Sequential nulling in a self-configuring beam coupler

Light of one frequency arrives in n waveguides with unknown amplitudes and phases. We shall prove that a chain of n − 1 two-port interferometers can send all of it into a single guide, and that the setting can be found by minimising one detector reading at a time, without determining the input. At each prompt marked "Predict", write down your answer before reading on.

1. Premises and conventions

(A) Each guide carries one mode of one polarisation. Its field is proportional to the real part of a·exp(−iωt), and the complex amplitude a is scaled so that |a|² is the power. The circuit is linear, and light travels forward without reflection. An asterisk denotes the complex conjugate.

(B) The input is coherent. The amplitude in guide j is aⱼ = √Pⱼ exp(iβⱼ), and the powers Pⱼ and phases βⱼ stay constant during the adjustment. The total power is greater than zero.

(C) All components are lossless. A phase shifter set to φ multiplies the amplitude in its guide by exp(iφ). It can be varied continuously over a full period, and it changes nothing else in the circuit. A coupler splits power equally: it turns the amplitudes x in its upper guide and y in its lower guide into

upper: (x + iy)/√2,  lower: (ix + y)/√2.  (1)

(D) One output of each interferometer, called its drop port, ends in a noiseless detector whose reading rises strictly with the power received.

(E) The connecting guides add no phase, and the two arms of each interferometer have equal optical lengths apart from the phase shifter. Section 8 removes this premise.

Phases are in radians and are understood modulo 2π.

2. One interferometer

Let u be the amplitude at the upper input and v the amplitude at the lower input. The light meets four elements in turn: a phase shifter φ in the upper input, a coupler, a phase shifter θ in the upper arm, and a second coupler. The upper output d is the drop port. The lower output w is the light carried onward.

Predict: if the upper input is lit and the lower one is dark, which of the two phase shifters controls the division of power between the outputs?

Write u′ = u exp(iφ). By (1), the first coupler gives (u′ + iv)/√2 in the upper arm and (iu′ + v)/√2 in the lower arm. Multiply the upper amplitude by exp(iθ), apply (1) again, and collect the terms in u′ and v:

d = ½[(exp(iθ) − 1)u′ + i(exp(iθ) + 1)v],
w = ½[i(exp(iθ) + 1)u′ − (exp(iθ) − 1)v].

Introduce s = sin(θ/2) and c = cos(θ/2). Euler's formula gives exp(iθ) − 1 = 2is exp(iθ/2) and exp(iθ) + 1 = 2c exp(iθ/2). Therefore

d = i exp(iθ/2)[s u exp(iφ) + c v],  (2)
w = i exp(iθ/2)[c u exp(iφ) − s v].  (3)

With v = 0, the fraction s² of the power goes to the drop port and the fraction c² goes onward. Thus θ sets the split ratio. At θ = 0 each input crosses to the opposite output, and at θ = π each stays on its own side. The other control, φ, sets the relative phase with which the two inputs meet.

Now add the squared moduli of (2) and (3). The cross terms are +2sc Re(u′v*) and −2sc Re(u′v*), so they cancel. Since s² + c² = 1,

|d|² + |w|² = |u|² + |v|².  (4)

Whatever power is removed from the drop port therefore appears in the onward guide. We can maximise the onward power without placing a detector in its path.

3. What the detector receives

Write u = √p exp(iα) and v = √q exp(iβ), where p and q are the input powers, and let S = p + q. For now take both p and q greater than zero.

Predict: what kind of curve does the drop power D = |d|² trace as φ runs through one period?

The prefactor in (2) has modulus 1. Squaring the modulus of the bracket gives

D = p s² + q c² + 2sc √(pq) cos(φ + α − β).

The curve is a constant plus a sinusoid. Use s² = (1 − cos θ)/2, c² = (1 + cos θ)/2 and 2sc = sin θ to obtain

D = S/2 − ½(p − q) cos θ + √(pq) sin θ cos(φ + α − β).  (5)

Define two angles that describe the input:

φ₀ = π + β − α,  tan(θ₀/2) = √(q/p), with 0 < θ₀ < π.  (6)

The second definition means √p = √S cos(θ₀/2) and √q = √S sin(θ₀/2). The double-angle formulas then give p − q = S cos θ₀ and 2√(pq) = S sin θ₀. The first definition gives cos(φ + α − β) = −cos(φ − φ₀). Substitution in (5) yields

D = (S/2)[1 − cos θ₀ cos θ − sin θ₀ sin θ cos(φ − φ₀)].  (7)

Replace cos(φ − φ₀) by 1 − 2 sin²((φ − φ₀)/2). The terms free of φ in the bracket then combine to 1 − cos(θ − θ₀), which equals 2 sin²((θ − θ₀)/2). Hence

D = S[sin²((θ − θ₀)/2) + sin θ₀ sin θ sin²((φ − φ₀)/2)].  (8)

4. First search: the relative phase

Hold θ at any value strictly between 0 and π, for instance π/2, and vary φ.

Predict: the split ratio has not yet been adjusted. Does its error move the value of φ at which the reading is lowest?

It does not. The first term of (8) is independent of φ. The second is a positive coefficient, sin θ₀ sin θ, times a function that vanishes at φ = φ₀ and is positive elsewhere in the period. The value of θ changes the depth of the dip and the height of its floor, but the dip stays at

φ = φ₀.

There is one minimum and one maximum per period, so moving φ downhill leads to φ₀. By premise (D), the lowest reading coincides with the lowest power, and the detector needs no calibration.

The restriction on θ is necessary. At θ = 0 or θ = π the coefficient sin θ vanishes: the drop port receives light from a single input, and its reading does not respond to φ.

5. Second search: the split ratio

Leave φ at φ₀ and vary θ between 0 and π.

Predict: how low can the reading go now, and must the phase search be repeated afterwards?

With φ = φ₀, equation (8) reduces to

D = S sin²((θ − θ₀)/2).  (9)

Both θ and θ₀ lie between 0 and π, so |θ − θ₀| does not exceed π. On this range D increases with |θ − θ₀|. Moving downhill therefore leads to θ = θ₀, where D = 0. In terms of (2), the first search made the two contributions to d opposite in sign, and the second made them equal in size. Because the best phase does not depend on θ, no repetition is needed.

Equation (4) now says that the onward power is S. We shall also need the onward phase. At φ = φ₀ we have u exp(iφ) = −√p exp(iβ). The bracket in (3) becomes

−exp(iβ)[√p cos(θ₀/2) + √q sin(θ₀/2)] = −√S exp(iβ).

Using −i = exp(−iπ/2), we find

w = √S exp[i(β + θ₀/2 − π/2)].  (10)

Two coherent inputs have become one beam with a definite amplitude and phase.

It remains to treat dark inputs. If q = 0 and p > 0, equation (5) gives D = p sin²(θ/2), which vanishes at θ = 0. If p = 0 and q > 0, it gives D = q cos²(θ/2), which vanishes at θ = π. In both cases the phase search is flat, any φ will do, and the second search finds the null. If both inputs are dark, D = 0 at every setting. The two searches thus empty the drop port for every pair of input amplitudes.

6. Why the phase comes first

Predict: would the same two searches work in the opposite order?

One counterexample settles the question. Take p = 3S/4 and q = S/4, and suppose that φ happens to start at φ₀ + π/2. The interference term in (5) is then zero, leaving

D = S/2 − (S/4) cos θ.

A search over θ ends at θ = 0 with D = S/4. At that setting sin θ = 0, so the following phase search is flat and gives no reason to move φ. A quarter of the power remains in the drop port. The best split ratio depends on the phase error, whereas the best phase is independent of the split error throughout 0 < θ < π. That difference fixes the order.

7. The diagonal line

Number the guides 1 to n from top to bottom. Place interferometer 1 across guides 1 and 2. Farther downstream place interferometer 2 across guides 2 and 3, and continue until interferometer n − 1 joins guides n − 1 and n. Each stage lies one guide lower than the one before, so the stages form a diagonal line.

Stage k receives an amplitude wₖ at its upper input and the fresh amplitude aₖ₊₁ at its lower input, starting from w₁ = a₁. Its upper output is drop port k, and its lower output is wₖ₊₁. Define the running sum

Sₖ = P₁ + P₂ + … + Pₖ,

so that Sₙ is the total input power.

Predict: in which order should the stages be adjusted so that no null is spoiled by a later adjustment?

They should be adjusted in the order in which the light passes them. By premises (A) and (C), drop port k depends on the settings of stages 1 to k and on no later ones. Adjusting stage k + 1 therefore leaves the first k nulls intact.

We now prove by induction that this order gives |wₖ|² = Sₖ. The statement holds for k = 1, because w₁ = a₁. Suppose it holds for some k less than n, with stages 1 to k − 1 set and left alone. By premise (B), the two inputs of stage k are then constant amplitudes, with powers p = Sₖ and q = Pₖ₊₁. Sections 4 and 5 show that a phase search followed by a split search empties drop port k. Equation (4) then gives

|wₖ₊₁|² = Sₖ + Pₖ₊₁ = Sₖ₊₁.

This completes the induction. After stage n − 1, every drop port is dark and

|wₙ|² = Sₙ.  (11)

This is the main result. Under premises (A) to (E), a diagonal line of n − 1 interferometers routes any coherent n-mode input entirely into guide n. The setting is reached by 2(n − 1) searches in one variable each. The stages are taken in the order of propagation, and within each stage the phase is searched first, with 0 < θ < π, and the split ratio second. Each search consists of comparing readings of one detector, so no input amplitude has to be measured and no setting has to be calculated.

We can nevertheless work out where the searches end. Take all Pⱼ greater than zero. Inserting p = Sₖ and q = Pₖ₊₁ in (6) gives the split settings

tan(θₖ/2) = √(Pₖ₊₁/Sₖ).  (12)

For stage 1 the upper input has phase α = β₁. For each later stage, (10) applied to the preceding stage gives α = βₖ + θₖ₋₁/2 − π/2. The lower input has phase β = βₖ₊₁. Equation (6) therefore gives

φ₁ = π + β₂ − β₁,
φₖ = 3π/2 + βₖ₊₁ − βₖ − θₖ₋₁/2 for k ≥ 2.  (13)

Predict: could a different arrangement do the job with fewer than n − 1 two-port interferometers?

Count the lit guides. A lossless two-port element that receives light must emit light from at least one output. It can therefore reduce the number of lit guides by one at most. An input with all n guides lit must end with one guide lit, which takes at least n − 1 such elements. The diagonal line attains this minimum.

8. Unknown offsets and imperfect searches

Predict: if the connecting guides and the interferometer arms have unknown fixed phase errors, does the procedure fail?

A fixed phase in a connecting guide changes α or β at the stage that it feeds. This shifts φ₀, and the phase search finds the shifted value just as before.

Unequal arms add an unknown offset to θ and a common phase to both outputs. The common phase is absorbed in α at the next stage. The offset matters because the starting value of θ, counted with the offset included, may now have sin θ < 0. The coefficient of the second term in (8) is then negative, and the phase search ends at φ = φ₀ + π. Equation (7) becomes

D = (S/2)[1 − cos(θ + θ₀)] = S sin²((θ + θ₀)/2).

This vanishes at θ = −θ₀, so a search of θ over a full period still finds a null.

If the starting value has sin θ = 0, the phase search is flat. In that event change θ by a nonzero amount smaller than π and search the phase again. If it is flat once more, (5) shows that pq = 0, and any phase will do. With these two additions to the procedure, result (11) holds without premise (E).

Next suppose that each search stops short of its minimum. At every stage let θ and φ each miss by at most ε the values that would null the light actually arriving there. In (8), use |sin θ₀ sin θ| ≤ 1 and sin²x ≤ x²:

D ≤ S(ε²/4 + ε²/4) = Sε²/2.

No stage receives more than the total power Sₙ. Adding the n − 1 drop powers and using (4), we find that the delivered fraction η = |wₙ|²/Sₙ obeys

η ≥ 1 − (n − 1)ε²/2.  (14)

9. What the finished setting selects

Freeze the line at the setting that nulls the input aⱼ, and send in a different set of amplitudes bⱼ.

Predict: can this second input also emerge entirely in guide n?

By linearity, the amplitude in guide n is Σ rⱼbⱼ, where the coefficients rⱼ depend on the setting and all sums run from j = 1 to n. The circuit maps n inputs to n outputs and conserves power for every input. Its matrix is therefore unitary, and the row formed by the rⱼ satisfies Σ|rⱼ|² = 1.

For the original input, the Cauchy–Schwarz inequality gives

|Σ rⱼaⱼ|² ≤ (Σ|rⱼ|²)(Σ|aⱼ|²) = Sₙ.

Result (11) says that equality holds, and equality requires rⱼ to be proportional to aⱼ*. With the normalisation of the row,

rⱼ = exp(iγ) aⱼ*/√Sₙ,

where γ is a common phase. The searches have thus stored the complex conjugate of the input in the circuit. The fraction of the second input that reaches guide n is

η = |Σ aⱼ*bⱼ|²/(Sₙ Σ|bⱼ|²).  (15)

It equals 1 when the bⱼ are a common multiple of the aⱼ and is smaller otherwise. An input orthogonal to the original one leaves entirely through the drop ports.

The same row shows why premise (B) asks for coherence. Suppose the inputs fluctuate so that the time average of bⱼ*bₖ vanishes for j ≠ k. The cross terms in |Σ rⱼbⱼ|² then average to zero, and at any fixed setting the mean output is Σ|rⱼ|²Qⱼ, where Qⱼ is the mean power in guide j. The weights |rⱼ|² add up to 1, so this output cannot exceed the largest single Qⱼ.

10. Numerical illustration: four grating couplers

Take a model silicon mesh with n = 4 that obeys premises (A) to (E) at a vacuum wavelength λ = 1550 nm. It is fed through guides of equal optical length by four identical grating couplers, placed in a row with an assumed pitch Λ = 25 μm. The results below are those of this model.

A beam with plane wavefronts arrives from a medium of refractive index 1. Let x run along the row from grating 1 to grating 4, and let the unit vector of propagation have the component sin ψ along x, with a tilt ψ = 0.01 rad. The phase of the field along the row is then 2πx sin ψ/λ. Identical gratings and feeds add a common phase, which we drop, so

βⱼ = (j − 1)Δ,  Δ = 2πΛ sin ψ/λ = 1.013 rad.

Let the powers in the guides after the gratings be P₁ = 0.1 mW, P₂ = 0.4 mW, P₃ = 0.3 mW and P₄ = 0.2 mW. Their total is S₄ = 1 mW.

Start each stage at θ = π/2 and φ = 0. By (5) and (6), the drop power at the start of its adjustment is S/2 − √(pq) cos φ₀. After the phase search it is S/2 − √(pq), or ½(√p − √q)². Equations (12) and (13) give the final settings.

Predict: at which stage does the phase search alone leave the least power in the drop port?

Stage 1 receives p = 0.1 mW and q = 0.4 mW. The drop power starts at 0.356 mW. The phase search lowers it to 0.0500 mW at φ₁ = 4.155 rad. The split search brings it to zero at θ₁ = 2.214 rad, and 0.500 mW goes onward.

Compare the phase search of stage 1 at four fixed split settings: the plot shows the drop power (5) against φ for p = 0.1 mW, q = 0.4 mW and β − α = 1.013 rad. For the three settings with 0 < θ < π the dip stays at φ₁ = 4.155 rad, while its floor changes with θ and reaches zero only at θ = θ₁. At θ = 0 the curve is flat, so the reading gives no guidance on φ.

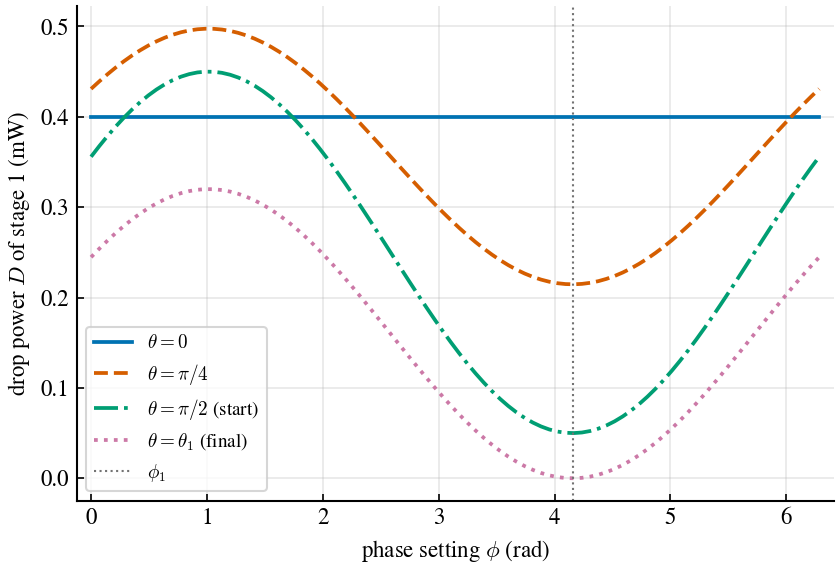

Stage 2 receives p = 0.500 mW and q = 0.3 mW. The drop power starts at 0.436 mW. The phase search lowers it to 0.0127 mW at φ₂ = 4.619 rad. The split search brings it to zero at θ₂ = 1.318 rad, and 0.800 mW goes onward.

Stage 3 receives p = 0.800 mW and q = 0.2 mW. The drop power starts at 0.361 mW. The phase search lowers it to 0.100 mW at φ₃ = 5.067 rad. The split search brings it to zero at θ₃ = 0.927 rad, and the full 1 mW leaves in guide 4.

The phase search leaves the least power at stage 2, where √p and √q are closest. Six searches have set the whole coupler. If each had stopped within an assumed error ε = 0.05 rad of its target, (14) would guarantee at least 99.625 % of the guided power at the output.

Predict: the tilt now changes to ψ′ = 0.02 rad while the four guided powers stay the same. Which controls must move?

The phase step between neighbouring guides becomes Δ′ = 2.027 rad. With the old settings frozen, (15) gives

η = |Σ Pⱼ exp[i(j − 1)(Δ′ − Δ)]|²/S₄² = 0.396.

The split settings (12) depend on the powers alone, so they keep their values. Each phase setting (13) contains one difference of neighbouring input phases, so each must increase by Δ′ − Δ = 1.013 rad. Three phase searches, taken in the order 1, 2, 3, find these new values and return the full 1 mW to guide 4.